\section*{Effective mass of a disordered $s$-orbital network}

\subsection*{1. Premises and conventions}

An amorphous oxide is modelled as a network of metal sites that carries one electron. Spin is omitted and there is no magnetic field.

\begin{description}
\item[P1, geometry.] The sites have fixed positions $\mathbf r_i$ in three dimensions. A cell of $N$ sites is repeated periodically. The arrangement inside the cell is arbitrary, and $N$ may be as large as desired.
\item[P2, basis.] Each site carries one real $s$ orbital $|i\rangle$. The orbitals are orthonormal, $\langle i|j\rangle=\delta_{ij}$, and position is diagonal in them, $\hat{\mathbf r}|i\rangle=\mathbf r_i|i\rangle$. Oxygen orbitals are not in the basis, so the matrix elements below are effective ones between metal sites.
\item[P3, Hamiltonian.] The diagonal elements are the site energies $\varepsilon_i$. For neighbours, $\langle i|H|j\rangle=-t_{ij}$ with $t_{ij}=t_{ji}>0$; the other elements vanish. Both $\varepsilon_i$ and $t_{ij}$ have the periodicity of the cell. Each site has finitely many neighbours, and any two sites are joined by a path of bonds.
\end{description}

A directed bond $(ij)$ runs from a site $i$ of one cell to a neighbour $j$, which may lie in another cell. Its vector is $\mathbf R_{ij}=\mathbf r_j-\mathbf r_i$ and its length is $R_{ij}$. The symbol $\sum_j$ runs over the neighbours of $i$, and $\sum_{(ij)}=\sum_{i=1}^N\sum_j$ runs over the directed bonds, so that each pair of neighbours is counted twice. If $z$ is the mean number of metal neighbours of a site, there are $Nz$ directed bonds. The bond average of a quantity $f_{ij}$ is
\begin{equation}
\langle f\rangle=\frac{1}{Nz}\sum_{(ij)}f_{ij}.
\label{eq:avg}
\end{equation}
Reversing a bond and translating its new starting point into the cell gives another member of the same list. Hence, for any $f_{ij}$ with the periodicity of the cell,
\begin{equation}
\sum_{(ij)}f_{ij}=\sum_{(ij)}f_{ji}.
\label{eq:rev}
\end{equation}
In particular, a quantity that changes sign under reversal has zero bond average.

\begin{description}
\item[P4, isotropy.] The tensor $\langle tR_\alpha R_\beta\rangle$, with Cartesian indices $\alpha$ and $\beta$, is a multiple of the unit tensor.
\end{description}

\subsection*{2. Energy of the modulated state}

For a state $\sum_i\psi_i|i\rangle$, premises P2 and P3 give
\begin{equation}
(H\psi)_i=\varepsilon_i\psi_i-\sum_j t_{ij}\psi_j .
\label{eq:H}
\end{equation}
By P1 and Bloch's theorem, the eigenstates can be chosen in the form $\psi_i=e^{\mathrm i\mathbf k\cdot\mathbf r_i}u_i$, with real $\mathbf k$ and with $u_i$ periodic in the cell. Insert this form in \eqref{eq:H} and divide by $e^{\mathrm i\mathbf k\cdot\mathbf r_i}$. The $N$ amplitudes $u_i$ are then acted on by the matrix $H(\mathbf k)$:
\begin{equation}
\bigl(H(\mathbf k)u\bigr)_i=\varepsilon_iu_i-\sum_j t_{ij}\,e^{\mathrm i\mathbf k\cdot\mathbf R_{ij}}\,u_j .
\label{eq:Hk}
\end{equation}
Scalar products are taken over one cell, $\langle u|u'\rangle=\sum_{i=1}^N u_i^*u_i'$. The matrix is Hermitian, because $t_{ji}=t_{ij}$ and $\mathbf R_{ji}=-\mathbf R_{ij}$.

The uniform state $u^{(0)}$ has the same amplitude on each orbital. Modulating it by a plane wave gives
\begin{equation}
u^{(0)}_i=\frac{1}{\sqrt N},\qquad
\psi_i=\frac{e^{\mathrm i\mathbf k\cdot\mathbf r_i}}{\sqrt N}.
\label{eq:state}
\end{equation}
Since the orbitals are orthogonal, the norm contains no cross terms and equals one per cell at every $\mathbf k$. The energy of the state is defined as the expectation value $E(\mathbf k)=\langle u^{(0)}|H(\mathbf k)|u^{(0)}\rangle$. From \eqref{eq:Hk},
\begin{equation}
E(\mathbf k)=\bar\varepsilon-\frac1N\sum_{(ij)}t_{ij}\,e^{\mathrm i\mathbf k\cdot\mathbf R_{ij}},
\qquad
\bar\varepsilon=\frac1N\sum_{i=1}^N\varepsilon_i .
\end{equation}
The imaginary part of the summand, $t_{ij}\sin(\mathbf k\cdot\mathbf R_{ij})$, is odd under reversal and cancels by \eqref{eq:rev}. With the definition \eqref{eq:avg},
\begin{equation}
E(\mathbf k)=\bar\varepsilon-z\,\langle t\cos(\mathbf k\cdot\mathbf R)\rangle .
\label{eq:E}
\end{equation}
Subtract the value at $\mathbf k=0$, which is $E_0=\bar\varepsilon-z\langle t\rangle$:
\begin{equation}
E(\mathbf k)-E_0=z\,\bigl\langle t\,[1-\cos(\mathbf k\cdot\mathbf R)]\bigr\rangle\ge0 .
\label{eq:dE}
\end{equation}
The inequality follows from $t_{ij}>0$. Thus $\mathbf k=0$ is a minimum of $E(\mathbf k)$, and the site energies cancel from the energy measured above it.

\subsection*{3. Expansion about the minimum}

Integrate $\cos y\le1$ twice from $0$ to $x$ to obtain $1-\cos x\le x^2/2$. Write this as $\cos y\ge1-y^2/2$ and integrate twice more. Together, for real $x$,
\begin{equation}
\frac{x^2}{2}-\frac{x^4}{24}\le1-\cos x\le\frac{x^2}{2}.
\label{eq:cos}
\end{equation}
Put $x=\mathbf k\cdot\mathbf R_{ij}$, multiply by the positive weight $t_{ij}$ and average over bonds. Equation \eqref{eq:dE} becomes
\begin{equation}
E(\mathbf k)-E_0=\frac z2\,\langle t(\mathbf k\cdot\mathbf R)^2\rangle-\rho(\mathbf k),
\qquad
0\le\rho(\mathbf k)\le\frac{z}{24}\,\langle t(\mathbf k\cdot\mathbf R)^4\rangle .
\label{eq:exp}
\end{equation}
The remainder $\rho$ is of fourth order in $k=|\mathbf k|$ and does not contribute to the curvature at the minimum. The inverse mass tensor is defined by that curvature:
\begin{equation}
\Bigl(\frac{1}{m^*}\Bigr)_{\alpha\beta}
=\frac{1}{\hbar^2}\,\frac{\partial^2E}{\partial k_\alpha\partial k_\beta}\bigg|_{\mathbf k=0}
=\frac{z}{\hbar^2}\,\langle tR_\alpha R_\beta\rangle .
\label{eq:tensor}
\end{equation}
The bonds of a connected three-dimensional network span space. Therefore $\langle t(\mathbf k\cdot\mathbf R)^2\rangle>0$ for $\mathbf k\neq0$, and the tensor is positive definite.

\subsection*{4. Isotropy and the effective mass}

By P4, $\langle tR_\alpha R_\beta\rangle=C\delta_{\alpha\beta}$ with a constant $C$. The trace of the left side is $\langle tR^2\rangle$ and that of the right side is $3C$. Hence
\begin{equation}
\langle tR_\alpha R_\beta\rangle=\tfrac13\langle tR^2\rangle\,\delta_{\alpha\beta},
\qquad
\langle t(\mathbf k\cdot\mathbf R)^2\rangle=\tfrac13\langle tR^2\rangle\,k^2 .
\label{eq:iso}
\end{equation}
Insert this in \eqref{eq:exp} and compare with the energy of a free particle of mass $m^*$:
\begin{equation}
E(\mathbf k)-E_0=\frac{z\langle tR^2\rangle}{6}\,k^2+O(k^4)=\frac{\hbar^2k^2}{2m^*}+O(k^4).
\end{equation}
Equating the coefficients of $k^2$ gives the result:
\begin{equation}
\boxed{\;m^*=\frac{3\hbar^2}{z\,\langle tR^2\rangle}\;}
\label{eq:mass}
\end{equation}

Three consequences follow.
\begin{itemize}
\item Two networks that satisfy P4 and have equal $z\langle tR^2\rangle$ have equal $m^*$, whatever their site energies and the angles between their bonds. Order inside the cell has not been used.
\item The average is that of the product $tR^2$. It differs from $\langle t\rangle\langle R^2\rangle$ by the covariance of $t$ and $R^2$.
\item Without P4, the trace of \eqref{eq:tensor} is still $z\langle tR^2\rangle/\hbar^2$. Equation \eqref{eq:mass} then gives the harmonic mean of the three principal masses.
\end{itemize}

A stronger premise fixes the dispersion at finite $k$.
\begin{description}
\item[P5, uniform directions.] In the limit of large $N$, the bond directions are distributed uniformly over the sphere at each value of $t$ and $R$.
\end{description}
Let $\mu$ be the cosine of the angle between $\mathbf k$ and a bond. Under P5 it is uniform on $[-1,1]$, and
\begin{equation}
\frac12\int_{-1}^1\mu^2\,d\mu=\frac13,\qquad
\frac12\int_{-1}^1\mu^4\,d\mu=\frac15,\qquad
\frac12\int_{-1}^1\cos(kR\mu)\,d\mu=\frac{\sin kR}{kR}.
\end{equation}
The first integral reproduces \eqref{eq:iso} for every direction of $\mathbf k$, so P5 implies P4. The third turns \eqref{eq:dE} into
\begin{equation}
E(k)-E_0=z\,\Bigl\langle t\Bigl(1-\frac{\sin kR}{kR}\Bigr)\Bigr\rangle .
\label{eq:sinc}
\end{equation}
The second turns the bound in \eqref{eq:exp} into $\rho\le z\langle tR^4\rangle k^4/120$. Divide by the parabolic energy $z\langle tR^2\rangle k^2/6$. The relative shortfall $\delta$ of the energy below the parabola obeys
\begin{equation}
0\le\delta(k)\equiv1-\frac{E(k)-E_0}{\hbar^2k^2/2m^*}\le\frac{k^2\langle tR^4\rangle}{20\,\langle tR^2\rangle}.
\label{eq:short}
\end{equation}

\subsection*{5. Response to an impulse}

The velocity operator is $\hat{\mathbf v}=(\mathrm i/\hbar)[H,\hat{\mathbf r}]$. The site energies commute with $\hat{\mathbf r}$ by P2, and \eqref{eq:H} gives
\begin{equation}
(\hat{\mathbf v}\psi)_i=-\frac{\mathrm i}{\hbar}\sum_j t_{ij}\,\mathbf R_{ij}\,\psi_j .
\end{equation}
Take the expectation value in the state \eqref{eq:state}. Now the cosine term is odd under reversal and cancels. With \eqref{eq:iso} and \eqref{eq:mass},
\begin{equation}
\mathbf v(\mathbf k)=\frac z\hbar\,\langle t\,\mathbf R\sin(\mathbf k\cdot\mathbf R)\rangle
=\frac{\hbar\mathbf k}{m^*}+O(k^3).
\label{eq:v}
\end{equation}
A uniform force $\mathbf F$ acting for a time $\tau$ adds $-\mathbf F\cdot\hat{\mathbf r}$ to $H$. In the limit $\tau\to0$ at fixed impulse $\mathbf P=\mathbf F\tau$, the evolution operator is $\exp(\mathrm i\mathbf P\cdot\hat{\mathbf r}/\hbar)$. It converts the uniform state into the modulated state with $\mathbf k=\mathbf P/\hbar$. By \eqref{eq:v}, the velocity immediately afterwards is $\mathbf P/m^*$ to first order in $\mathbf P$. Thus $m^*$ is the inertial mass of the uniform state under a sudden impulse.

\subsection*{6. When the uniform state is the ground state}

Acting on $u^{(0)}$, the matrix \eqref{eq:Hk} multiplies each amplitude by a local energy
\begin{equation}
\eta_i(\mathbf k)=\varepsilon_i-\sum_j t_{ij}\,e^{\mathrm i\mathbf k\cdot\mathbf R_{ij}},
\end{equation}
whose mean over the sites is $E(\mathbf k)$. The energy variance of the state is the squared norm of $[H(\mathbf k)-E(\mathbf k)]u^{(0)}$:
\begin{equation}
\sigma_E^2(\mathbf k)=\frac1N\sum_{i=1}^N\bigl|\eta_i(\mathbf k)-E(\mathbf k)\bigr|^2 .
\label{eq:var}
\end{equation}
It vanishes, and the state is an eigenstate, if and only if all the $\eta_i(\mathbf k)$ are equal. At $\mathbf k=0$ this is a further premise, adopted for the rest of this section and for the next.

\begin{description}
\item[P6, balance.] At every site, $\varepsilon_i-\sum_j t_{ij}=E_0$.
\end{description}

Define $\Lambda=H(0)-E_0$. Under P6,
\begin{equation}
(\Lambda u)_i=\sum_j t_{ij}(u_i-u_j),
\qquad
\langle u|\Lambda|u\rangle=\frac12\sum_{(ij)}t_{ij}\,|u_j-u_i|^2 .
\label{eq:form}
\end{equation}
The second form follows by averaging $\sum_{(ij)}t_{ij}u_i^*(u_i-u_j)$ with its reversed copy, using \eqref{eq:rev}. It is non-negative, and it vanishes when $u_i=u_j$ on every bond and in no other case. Since the network is connected, such a $u$ is constant. Hence $u^{(0)}$ is the non-degenerate ground state of $H(0)$.

Write $\mathbf k=k\mathbf n$ with a unit vector $\mathbf n$, and define
\begin{equation}
X_{ij}=\mathbf n\cdot\mathbf R_{ij},\qquad d_i=\sum_j t_{ij}X_{ij}.
\label{eq:d}
\end{equation}
The number $d_i$ measures the lack of symmetry of the bonds of site $i$ along $\mathbf n$. Because $X_{ij}$ is odd under reversal, $\sum_i d_i=0$. Expanding the local energy gives $\eta_i=E_0-\mathrm ikd_i+O(k^2)$, and \eqref{eq:var} becomes
\begin{equation}
\sigma_E^2=\frac{k^2}{N}\sum_{i=1}^N d_i^2+O(k^4).
\end{equation}
Unless all $d_i$ vanish, the spread $\sigma_E$ is of first order in $k$, while $E-E_0$ is of second order. The modulated state is then not an eigenstate at small nonzero $k$, even under P6.

\subsection*{7. Bound on the band-edge mass}

Let $E_{\mathrm b}(k)$ be the lowest eigenvalue of $H(k\mathbf n)$. Define the band-edge mass along $\mathbf n$ by $\hbar^2/m_{\mathrm b}=E_{\mathrm b}''(0)$. At finite $N$ the ground state of $H(0)$ is separated from the other levels by a gap, so non-degenerate perturbation theory in $k$ applies. Expand \eqref{eq:Hk} as $H(0)+kH_1+k^2H_2+O(k^3)$, with
\begin{equation}
(H_1u)_i=-\mathrm i\sum_j t_{ij}X_{ij}u_j,
\qquad
(H_2u)_i=\frac12\sum_j t_{ij}X_{ij}^2u_j .
\end{equation}
Then $(H_1u^{(0)})_i=-\mathrm id_i/\sqrt N$. The first-order energy is proportional to $\sum_i d_i$ and vanishes. The first-order change $ku^{(1)}$ of the state obeys $\Lambda u^{(1)}=-H_1u^{(0)}$. Put $u^{(1)}_i=\mathrm i\chi_i/\sqrt N$ to obtain real equations for the lengths $\chi_i$:
\begin{equation}
\sum_j t_{ij}(\chi_i-\chi_j)=d_i .
\label{eq:chi}
\end{equation}
They are solvable because $d$ is orthogonal to the constant vector, which spans the null space of $\Lambda$. The condition $\sum_i\chi_i=0$ fixes the solution. To first order the eigenstate has the phase $k(\mathbf n\cdot\mathbf r_i+\chi_i)$ at site $i$, so $k\chi_i$ is the local correction to the plane wave.

The coefficient of $k^2$ in the eigenvalue is
\begin{equation}
\frac{\hbar^2}{2m_{\mathrm b}}
=\langle u^{(0)}|H_2|u^{(0)}\rangle+\langle u^{(0)}|H_1|u^{(1)}\rangle
=\frac z2\langle tX^2\rangle-\frac1N\sum_{i=1}^N d_i\chi_i .
\end{equation}
Write $\Delta\chi_{ij}=\chi_j-\chi_i$. By \eqref{eq:chi} and \eqref{eq:form}, $\sum_i d_i\chi_i=\langle\chi|\Lambda|\chi\rangle=\tfrac12Nz\langle t\,\Delta\chi^2\rangle$. Therefore
\begin{equation}
\frac{\hbar^2}{m_{\mathrm b}}=z\langle tX^2\rangle-z\langle t\,\Delta\chi^2\rangle .
\label{eq:mb}
\end{equation}
Reversal also gives $\sum_{(ij)}t_{ij}X_{ij}\Delta\chi_{ij}=-2\sum_i d_i\chi_i$, that is, $\langle tX\Delta\chi\rangle=-\langle t\,\Delta\chi^2\rangle$. This completes the square:
\begin{equation}
\frac{\hbar^2}{m_{\mathrm b}}=z\,\bigl\langle t\,(X+\Delta\chi)^2\bigr\rangle>0 .
\end{equation}
A zero value would make $\mathbf n\cdot\mathbf r_i+\chi_i$ constant over the connected network. That is impossible, since $\chi_i$ is periodic and $\mathbf n\cdot\mathbf r_i$ is unbounded.

Under P4 the first term of \eqref{eq:mb} is $\hbar^2/m^*$, and the term subtracted from it is non-negative. Hence, in every direction,
\begin{equation}
m_{\mathrm b}\ge m^* .
\label{eq:bound}
\end{equation}
Equality holds if and only if $\chi$ is constant, which by \eqref{eq:chi} means $d_i=0$ at every site. Isotropy is a condition on the average over the cell, whereas equality requires a condition at each site.

The mass \eqref{eq:mass} of the modulated state rests on P1--P4. The dispersion \eqref{eq:sinc} and the limit \eqref{eq:short} require P5 in addition. The bound \eqref{eq:bound} rests on P1--P4 and P6.

\subsection*{8. Two solvable cases}

\paragraph{Face-centred cubic lattice.} Take one site energy $\varepsilon$, one hopping strength $t$ and a cube edge $a$. The twelve neighbours lie at $(a/2)(\pm1,\pm1,0)$ and its permutations, so $R^2=a^2/2$. All sites are equivalent, and the modulated state is an eigenstate by \eqref{eq:var}. With $c_\alpha=\cos(k_\alpha a/2)$, summing the twelve cosines in \eqref{eq:E} gives
\begin{equation}
E=\varepsilon-4t\,(c_xc_y+c_yc_z+c_zc_x)=\varepsilon-12t+ta^2k^2+O(k^4).
\end{equation}
The mass is $\hbar^2/(2ta^2)=\hbar^2/(4tR^2)$, which is \eqref{eq:mass} with $z=12$. The bonds occur in opposite pairs, so $d_i=0$ and $m_{\mathrm b}=m^*$.

\paragraph{Alternating chain.} Take sites of energy $\varepsilon$ at spacing $a$ on a line, with hopping strengths $t_1$ and $t_2$ in turn. P6 holds with $E_0=\varepsilon-t_1-t_2$. Equation \eqref{eq:mb} was derived without P4 and applies along the chain. Here $z\langle tX^2\rangle=(t_1+t_2)a^2$ and $d_i=\pm(t_1-t_2)a$. Equation \eqref{eq:chi} gives $|\Delta\chi|=|t_1-t_2|\,a/(t_1+t_2)$, so
\begin{equation}
\frac{\hbar^2}{m_{\mathrm b}}=(t_1+t_2)a^2-\frac{(t_1-t_2)^2a^2}{t_1+t_2}=\frac{4t_1t_2a^2}{t_1+t_2}.
\end{equation}
The lower eigenvalue of the two-site matrix $H(k)$ is $\varepsilon-(t_1^2+t_2^2+2t_1t_2\cos2ka)^{1/2}$, and its curvature at $k=0$ is the same. As $t_2\to0$ at fixed $t_1$, the band-edge mass diverges while the mass of the modulated state stays finite.

\subsection*{9. Numerical illustration: a model of amorphous In$_2$O$_3$}

Let the sites be the In atoms, with bond directions obeying P5. The bond length is $R=R_0+w\xi$, with $\xi$ uniform on $[-1,1]$, and the hopping strength is taken to be
\begin{equation}
t(R)=t_0\,e^{-(R-R_0)/\ell}.
\end{equation}
The assumed parameters are $z=12$ In neighbours, a mean distance $R_0=3.4$~\AA, a half-width $w=0.3$~\AA, a hopping strength $t_0=0.5$~eV and a decay length $\ell=0.5$~\AA. The numbers below belong to this model.

Put $s=w/\ell$, so that $t=t_0e^{-s\xi}$, and define
\begin{equation}
g(s)=\frac12\int_{-1}^1e^{-s\xi}\,d\xi=\frac{\sinh s}{s},\qquad
g'=\frac{s\cosh s-\sinh s}{s^2},\qquad
g''=g-\frac{2g'}{s}.
\end{equation}
Differentiation under the integral gives $\langle\xi e^{-s\xi}\rangle=-g'$ and $\langle\xi^2e^{-s\xi}\rangle=g''$. Expanding $(R_0+w\xi)^2$ then yields
\begin{equation}
\langle t\rangle=t_0\,g,\qquad
\langle tR^2\rangle=t_0\bigl(R_0^2\,g-2R_0w\,g'+w^2g''\bigr).
\end{equation}
With $s=0.60$, the averages are $\langle t\rangle=0.531$~eV and $\langle tR^2\rangle=5.94$~eV\,\AA$^2$. The minimum $E_0$ lies $z\langle t\rangle=6.37$~eV below the mean site energy. In terms of the free-electron mass $m_e$, equation \eqref{eq:mass} gives
\begin{equation}
m^*=0.321\;m_e .
\end{equation}

For equal bond lengths, $w=0$, the mass would be $3\hbar^2/(zt_0R_0^2)=0.330\,m_e$. The hopping strength changes by a factor $e^{2s}=3.32$ between the longest and the shortest bond, yet the spread of lengths lowers $m^*$ by just $2.7$\,\%. To find the sign of this shift, expand $t(R)R^2$ about $R_0$ and use $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=1/3$:
\begin{equation}
\frac{\langle tR^2\rangle}{t_0R_0^2}=1+\frac{w^2}{6}\Bigl(\frac{1}{\ell^2}-\frac{4}{\ell R_0}+\frac{2}{R_0^2}\Bigr)+O(w^4).
\end{equation}
The bracket is negative for $2-\sqrt2<R_0/\ell<2+\sqrt2$ and positive for ratios below or above that interval. The model has $R_0/\ell=6.8$, above the interval, so the mass falls. Replacing $\langle tR^2\rangle$ by $\langle t\rangle\langle R^2\rangle$, with $\langle R^2\rangle=R_0^2+w^2/3$, would give the smaller value $0.310\,m_e$, because it omits the negative covariance of $t$ and $R^2$.

At $k=0.2$~\AA$^{-1}$ the parabola gives $\hbar^2k^2/2m^*=0.475$~eV. Numerical integration of \eqref{eq:sinc} over $\xi$ gives $0.464$~eV, a shortfall of $\delta=2.24$\,\%. The same quadrature applied to $tR^4$ gives $\langle tR^4\rangle=67.1$~eV\,\AA$^4$, so the upper limit in \eqref{eq:short} is $2.26$\,\%, and the shortfall lies within it.

The plot below shows the energy \eqref{eq:sinc} of the modulated state against $k$ for the same model parameters, together with the parabola of mass $m^*=0.321\,m_e$ and the lower bound on the energy that follows from \eqref{eq:short}. Up to the marked value $k=0.2$~\AA$^{-1}$ the three curves nearly coincide. At larger $k$ the energy falls increasingly below the parabola but stays above the bound.

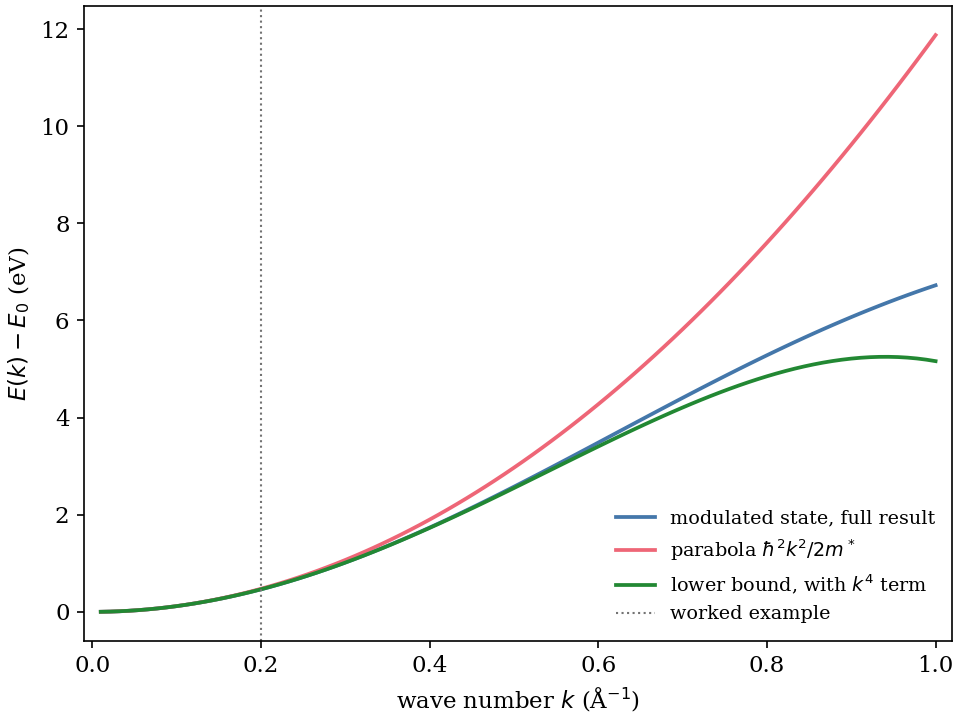

By \eqref{eq:bound}, a cell that satisfies P1--P4 and P6 with this value of $z\langle tR^2\rangle$ has a band-edge mass of at least $0.321\,m_e$ in every direction.